# Where is the zero of the angular overlap d levels in a linear O–Cu–O unit?

## Question

I am setting up an extended Hückel model of the linear O–Cu–O unit of delafossite CuAlO₂, with the axis along $z$. My basis has the five Cu 3d orbitals, of energy $H_d$, and three 2p orbitals of energy $H_p$ on each oxygen. Energies are measured from the vacuum level. A metal–ligand matrix element is the overlap times $\beta=K(H_d+H_p)/2$ (the Wolfsberg–Helmholz rule), and the two oxygens neither overlap nor interact with each other.

My parameters are assumed round values: $H_d=-11$ eV, $H_p=-15$ eV, $K=1.75$, and overlaps $S_\sigma=0.1$ and $S_\pi=0.05$ for one Cu–O bond. All eleven orbitals are doubly occupied.

I would like to get three things from the angular overlap parameters $e_\sigma$ and $e_\pi$:

1. the shifts $\varepsilon$ of the d-like levels from $H_d$;
2. the height of the top level above the bare O 2p level;
3. the change $W$ that the overlap makes in the sum of occupied one-electron energies.

May I keep the centre of gravity of the d levels at $H_d$, as in crystal-field theory? And how does this work for other geometries, such as trans MA₄B₂?

## Answer

You may not. To second order in the overlaps, the mean of the five d levels lies above $H_d$ by one fifth of $\sum(e_\sigma+2e_\pi)$, summed over the ligands, whatever their directions. I will first do the calculation the wrong way, with a zero barycentre, and then mend it. All numbers belong to your assumed model and are not properties of the real oxide.

### A wrong attempt

**This attempt is wrong, and so are all three of its answers.** I label the levels by their symmetry about the axis: $\sigma$ for $z^2$, $\pi$ for $xz$ and $yz$, and $\delta$ for $x^2-y^2$ and $xy$. Let $\Delta=H_d-H_p=4.0$ eV.

**Line 1.** A ligand orbital of type $\lambda=\sigma$ or $\pi$ pushes the matching d orbital up by $e_\lambda$ and is itself pushed down by $e'_\lambda$. To second order, as derived below,

$$e_\lambda=\frac{(\beta-H_d)^2}{\Delta}S_\lambda^2,\qquad e'_\lambda=\frac{(\beta-H_p)^2}{\Delta}S_\lambda^2 .$$

Your parameters give $e_\sigma=0.345$ eV, $e_\pi=0.0863$ eV, $e'_\sigma=0.150$ eV and $e'_\pi=0.0375$ eV.

**Line 2.** With two ligands on the axis, the splittings are

$$\varepsilon_\sigma-\varepsilon_\delta=2e_\sigma,\qquad \varepsilon_\pi-\varepsilon_\delta=2e_\pi .$$

**Line 3.** Borrow from crystal-field theory the rule that a splitting conserves the barycentre:

$$\varepsilon_\sigma+2\varepsilon_\pi+2\varepsilon_\delta=0\qquad\text{(wrong)}.$$

**Line 4.** Lines 2 and 3 give $5\varepsilon_\delta+2e_\sigma+4e_\pi=0$, so

$$\varepsilon_\sigma=\frac{8e_\sigma-4e_\pi}{5},\qquad \varepsilon_\pi=\frac{6e_\pi-2e_\sigma}{5},\qquad \varepsilon_\delta=-\frac{2e_\sigma+4e_\pi}{5}\qquad\text{(wrong)}.$$

The three shifts are 0.483 eV, -0.035 eV and -0.207 eV. The top level then lies $\Delta+\varepsilon_\sigma=4.483$ eV above the bare O 2p level.

**Line 5.** By line 3 the filled d shell contributes nothing to $W$. The two $\sigma$ and four $\pi$ ligand orbitals, with two electrons each, give

$$W=-2\,(2e'_\sigma+4e'_\pi)=-0.901\ \text{eV}\qquad\text{(wrong)}.$$

The attempt concludes that overlap between the filled shells lowers the energy.

### The symptom

Look at the $\delta$ pair. These orbitals vary around the axis as $\cos2\varphi$ and $\sin2\varphi$, while the oxygen p orbitals vary as $1$, $\cos\varphi$ or $\sin\varphi$. Every overlap between the two sets vanishes on integration over $\varphi$, and by the Wolfsberg–Helmholz rule so does every matrix element.

Each $\delta$ orbital is therefore an eigenvector of $Hc=ESc$ with eigenvalue $H_d$, at any strength of the other overlaps. Yet line 4 lowers it by 0.207 eV, through overlaps that appear nowhere in its row of the secular matrix. **An orbital that is coupled to nothing has moved.**

The $\pi$ pair gives a second warning. Line 4 puts it below $H_d$ whenever $e_\sigma>3e_\pi$, which your parameters satisfy. But this pair mixes with nothing except levels beneath it, and line 1 says that such mixing pushes it up.

### The faulty line

Line 3 is the fault. In crystal-field theory the d orbitals feel a local potential. The sum of the five d densities is spherically symmetric (Unsöld's theorem), so the trace of that potential is five times the expectation value of its spherical average. Absorbing this average into the d energy leaves a traceless matrix. The zero barycentre is thus a definition of the reference level: it is the d energy after the spherical shift has been included.

In your problem the reference is already fixed. $H_d$ is the diagonal element before mixing, and it stands at a given distance $\Delta$ from $H_p$. Line 3 then becomes an extra condition on the eigenvalues, which the secular equation does not obey. The downward shifts that accompany the rise of the d levels belong to the ligand levels, outside the five-dimensional d block.

### The mended derivation

**Premises.** Take any arrangement of ligands $L$ around the metal.

- The five real d orbitals are orthonormal and share the diagonal energy $H_d$.
- Each ligand has one $\sigma$ orbital and two equivalent $\pi$ orbitals, labelled $k=(L,\lambda)$ with $\lambda=\sigma,\pi_1,\pi_2$. Their energies $H_k$ lie below $H_d$.
- The ligand orbitals are orthonormal and have no matrix elements with one another.
- The metal–ligand elements are $H_{ik}=\beta_kS_{ik}$, with $\beta_k=K(H_d+H_k)/2$.
- The overlaps are small enough that the shifts are small compared with $H_d-H_k$ and $\lvert\beta_k-H_d\rvert$. Terms through second order in the overlaps are kept.

**Eliminating the ligands.** The rows of $Hc=ESc$ read

$$(H_d-E)\,c_i+\sum_k(\beta_k-E)S_{ik}\,c_k=0,$$

$$(H_k-E)\,c_k+(\beta_k-E)\sum_jS_{jk}\,c_j=0 .$$

Solve the second for $c_k$ and insert it in the first:

$$(E-H_d)\,c_i=\sum_j\sum_k\frac{(\beta_k-E)^2}{E-H_k}\,S_{ik}S_{jk}\,c_j .$$

The right side is already of second order, so we may put $E=H_d$ there. The shifts $\varepsilon=E-H_d$ are then the eigenvalues of

$$V_{ij}=\sum_k\frac{(\beta_k-H_d)^2}{H_d-H_k}\,S_{ik}S_{jk}. \tag{1}$$

No free constant is left in this matrix.

**Separating distance from direction.** For a ligand at polar angles $(\theta,\varphi)$, choose local axes with $z'$ towards the ligand, $x'$ along increasing $\theta$ and $y'$ along increasing $\varphi$. The ligand's $\sigma$, $\pi_1$ and $\pi_2$ orbitals overlap the local $z'^2$, $x'z'$ and $y'z'$ orbitals respectively, and their other d overlaps vanish by symmetry about the bond. Hence $S_{ik}=S_\lambda F_{i\lambda}$, where $F_{i\lambda}$ is the coefficient of local orbital $\lambda$ in the fixed-frame orbital $i$. Equation (1) becomes

$$\boxed{V_{ij}=\sum_L\sum_\lambda e_\lambda(L)\,F_{i\lambda}(L)\,F_{j\lambda}(L)},\qquad e_\lambda=\frac{(\beta_k-H_d)^2}{H_d-H_k}\,S_\lambda^2 . \tag{2}$$

This confirms the $e_\lambda$ of line 1.

To find $F$, write the angular functions on the unit sphere with equal norms:

$$f_i=\tfrac12(3z^2-1),\quad \sqrt3\,xz,\quad \sqrt3\,yz,\quad \tfrac{\sqrt3}{2}(x^2-y^2),\quad \sqrt3\,xy .$$

On the bond axis the local $z'^2$ function equals 1 and the other four vanish. At that point $x'z'$ has slope $\sqrt3$ along $x'$, $y'z'$ has slope $\sqrt3$ along $y'$, and all other slopes on the sphere are zero. Matching values and slopes gives

$$F_{i\sigma}=f_i,\qquad F_{i\pi_1}=\frac{1}{\sqrt3}\frac{\partial f_i}{\partial\theta},\qquad F_{i\pi_2}=\frac{1}{\sqrt3\sin\theta}\frac{\partial f_i}{\partial\varphi}.$$

The resulting angular overlap matrix extends to the poles by continuity:

| $i$ | $F_{i\sigma}$ | $F_{i\pi_1}$ | $F_{i\pi_2}$ |
|---|---|---|---|
| $z^2$ | $\tfrac12(3\cos^2\theta-1)$ | $-\tfrac{\sqrt3}{2}\sin2\theta$ | $0$ |
| $xz$ | $\tfrac{\sqrt3}{2}\sin2\theta\cos\varphi$ | $\cos2\theta\cos\varphi$ | $-\cos\theta\sin\varphi$ |
| $yz$ | $\tfrac{\sqrt3}{2}\sin2\theta\sin\varphi$ | $\cos2\theta\sin\varphi$ | $\cos\theta\cos\varphi$ |
| $x^2-y^2$ | $\tfrac{\sqrt3}{2}\sin^2\theta\cos2\varphi$ | $\tfrac12\sin2\theta\cos2\varphi$ | $-\sin\theta\sin2\varphi$ |
| $xy$ | $\tfrac{\sqrt3}{2}\sin^2\theta\sin2\varphi$ | $\tfrac12\sin2\theta\sin2\varphi$ | $\sin\theta\cos2\varphi$ |

**The sum rule.** A rotation transforms the five orthonormal d orbitals by an orthogonal matrix, so each column has $\sum_iF_{i\lambda}^2=1$. The trace of (2) is therefore

$$\boxed{\operatorname{tr}V=\sum_L\big[e_\sigma(L)+2e_\pi(L)\big]} \tag{3}$$

for any ligand directions. This replaces line 3. Moreover, $V$ is a sum of projectors with non-negative weights $e_\lambda$, so none of its eigenvalues is negative. Its trace can vanish only if every $e_\lambda$ does.

**Trans MA₄B₂.** Put the A ligands on $\pm x$ and $\pm y$, and the B ligands on $\pm z$. The non-zero entries of $F$ are:

| Ligand | $\sigma$ | $\pi_1$ | $\pi_2$ |
|---|---|---|---|
| A on $+x$ | $z^2$: $-\tfrac12$; $x^2-y^2$: $\tfrac{\sqrt3}{2}$ | $xz$: $-1$ | $xy$: $1$ |
| A on $+y$ | $z^2$: $-\tfrac12$; $x^2-y^2$: $-\tfrac{\sqrt3}{2}$ | $yz$: $-1$ | $xy$: $-1$ |
| B on $+z$ (with $\varphi=0$) | $z^2$: $1$ | $xz$: $1$ | $yz$: $1$ |

The opposite ligands have the same columns up to an overall sign, which drops out of (2). Each ligand on the $x$ axis contributes $-\tfrac{\sqrt3}{4}e_\sigma(A)$ to the element between $z^2$ and $x^2-y^2$, and each on the $y$ axis contributes the opposite. So $V$ is diagonal, with

$$\begin{aligned}
\varepsilon(x^2-y^2)&=3e_\sigma(A),\\
\varepsilon(z^2)&=e_\sigma(A)+2e_\sigma(B),\\
\varepsilon(xy)&=4e_\pi(A),\\
\varepsilon(xz)=\varepsilon(yz)&=2e_\pi(A)+2e_\pi(B).
\end{aligned} \tag{4}$$

The five levels add up to $4[e_\sigma(A)+2e_\pi(A)]+2[e_\sigma(B)+2e_\pi(B)]$, as (3) requires.

**Linear O–Cu–O.** Remove the A ligands from (4) and let B be oxygen:

$$\varepsilon_\sigma=2e_\sigma,\qquad \varepsilon_\pi=2e_\pi,\qquad \varepsilon_\delta=0 . \tag{5}$$

The uncoupled pair stays at $H_d$, the $\pi$ pair rises, and the splittings of line 2 are recovered.

For $W$ we also need the ligand levels. Eliminating the d coefficients instead, and putting $E=H_p$, gives the ligand matrix $-(\beta-H_p)^2\sum_iS_{ik}S_{il}/\Delta$. Its trace is $-(2e'_\sigma+4e'_\pi)$, with the $e'_\lambda$ of line 1. Since

$$e_\lambda-e'_\lambda=-(2\beta-H_d-H_p)S_\lambda^2=-(K-1)(H_d+H_p)S_\lambda^2,$$

filling every level with two electrons gives

$$W=-2(K-1)(H_d+H_p)\,(2S_\sigma^2+4S_\pi^2). \tag{6}$$

For $K>1$ and negative orbital energies this is positive: overlap of the filled shells raises the sum of one-electron energies.

### A check without the expansion

In the linear unit, each of $z^2$, $xz$ and $yz$ couples to one normalised combination of two oxygen orbitals, with overlap $\sqrt2\,S_\lambda$. The other three oxygen combinations stay at $H_p$. With $u=2S_\lambda^2<1$ and $g=\beta-H_d$, each $2\times2$ secular determinant gives $\varepsilon(\varepsilon+\Delta)=u(g-\varepsilon)^2$, or

$$(1-u)\,\varepsilon^2+(\Delta+2ug)\,\varepsilon-ug^2=0 .$$

The product of the roots is negative, so the upper, d-like root lies above $H_d$:

$$\varepsilon=\frac{\sqrt{(\Delta+2ug)^2+4u(1-u)g^2}-(\Delta+2ug)}{2(1-u)} . \tag{7}$$

Its leading term is $ug^2/\Delta=2e_\lambda$, in agreement with (5). The sum of the two roots exceeds its uncoupled value, $-\Delta$, by $-(K-1)(H_d+H_p)\,u/(1-u)$. Adding one $\sigma$ block and two $\pi$ blocks, doubly occupied, gives

$$W=-2(K-1)(H_d+H_p)\left[\frac{2S_\sigma^2}{1-2S_\sigma^2}+\frac{4S_\pi^2}{1-2S_\pi^2}\right], \tag{8}$$

which reduces to (6) at second order.

### The size of the error

The wrong attempt lowers every d level by the true barycentre shift,

$$b=\frac{\operatorname{tr}V}{5}=\frac{2e_\sigma+4e_\pi}{5}=0.207\ \text{eV},$$

while leaving the ligand levels where they were.

| Quantity (eV) | Zero barycentre (wrong) | Second order, (5) and (6) | Unexpanded, (7) and (8) |
|---|---|---|---|
| $\varepsilon_\sigma$ | 0.483 | 0.690 | 0.661 |
| $\varepsilon_\pi$ | -0.035 | 0.173 | 0.170 |
| $\varepsilon_\delta$ | -0.207 | 0 | 0 |
| Mean d shift | 0 | 0.207 | 0.200 |
| Top level above $H_p$ | 4.483 | 4.690 | 4.661 |
| $W$ | -0.901 | 1.170 | 1.188 |

Stopping at second order misplaces a d level by at most 0.029 eV here. The error from the zero barycentre is 7.1 times as large.

As a fraction of the second-order shift of the top level, that error is

$$\frac{b}{2e_\sigma}=\frac15\left(1+\frac{2S_\pi^2}{S_\sigma^2}\right),$$

or 30 %. Scaling both overlaps down together leaves this fraction unchanged. In $W$ the error enters once for each of the ten d electrons, so the result is too low by $10b=2.071$ eV, enough to reverse its sign.

The zero-barycentre $\delta$ level sinks ever further below $H_d$ as the $\sigma$ overlap grows, although the true $\delta$ level does not move. The figure shows this by plotting the $\delta$ and $\sigma$ shifts against $S_\sigma$, with $S_\pi=0.05$, $H_d$, $H_p$ and $K$ held at your values. The wrong $\sigma$ level lies below the second-order curve (5) by the same amount $b$, and over the whole range it is further from the unexpanded result (7) than that curve is.

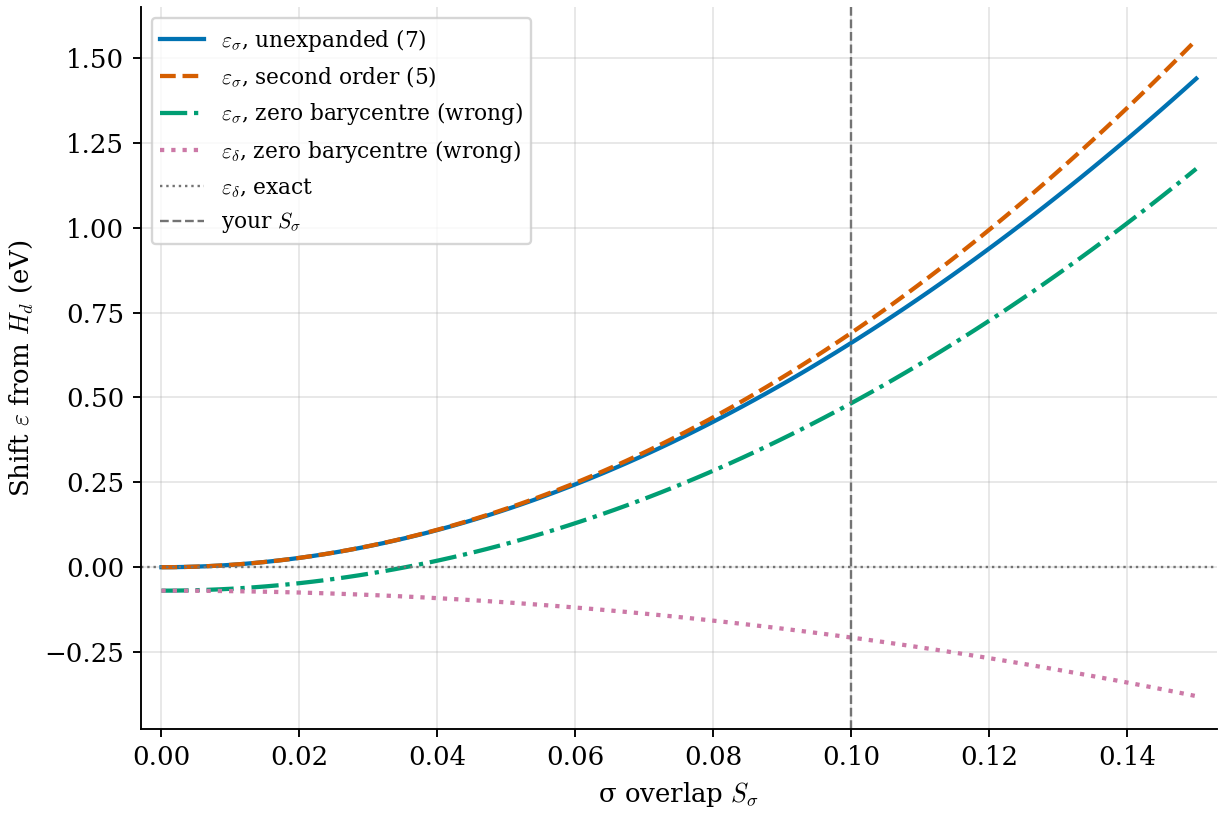

The shift $b$ cancels in differences between d levels of the same centre, which is why line 2 survives. It remains in the height above the O 2p level and in $W$. It also remains in a comparison between coordinations: by (3), six oxygen ligands with the same $e_\sigma$ and $e_\pi$ would raise the barycentre by $3b=0.621$ eV, against 0.207 eV for the linear pair, whereas line 3 would assign zero to both.